# What a running channel pays for

A brittle film under 1 GPa tension sits on a thick, unstressed substrate of equal stiffness. In this linear-elastic model, a long, straight crack deepens from the surface. How thick must the film be for such a crack to run along it as a channel, with its bottom held at the interface?

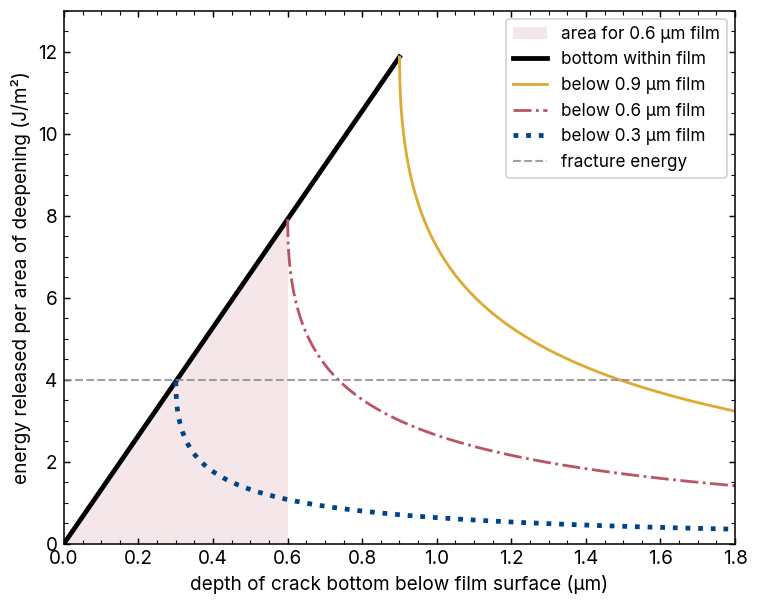

**Nandini:** 0.3 µm. That's where the black line meets the fracture energy.

**Kofi:** That pays for the last bit of deepening. An advancing channel opens the whole depth, so I'd say thicker.

**Nandini:** Then the shallow part runs at a loss. What repays it?

**Kofi:** The shaded area above the dashed line. Compare it with the white wedge between the black and dashed lines, left of their crossing.

**Nandini:** Same size. So the 0.6 µm film just breaks even, and mine falls short.

## Reading the channel's energy

**Kofi:** Now try the 0.9 µm film. What does its channel release per unit crack area?

**Nandini:** The triangle's area divided by its base, so half the height at the black line's end: about 6 J/m².

**Kofi:** Yes, if the substrate stops the crack. For that, its fracture energy must exceed the full height, not half.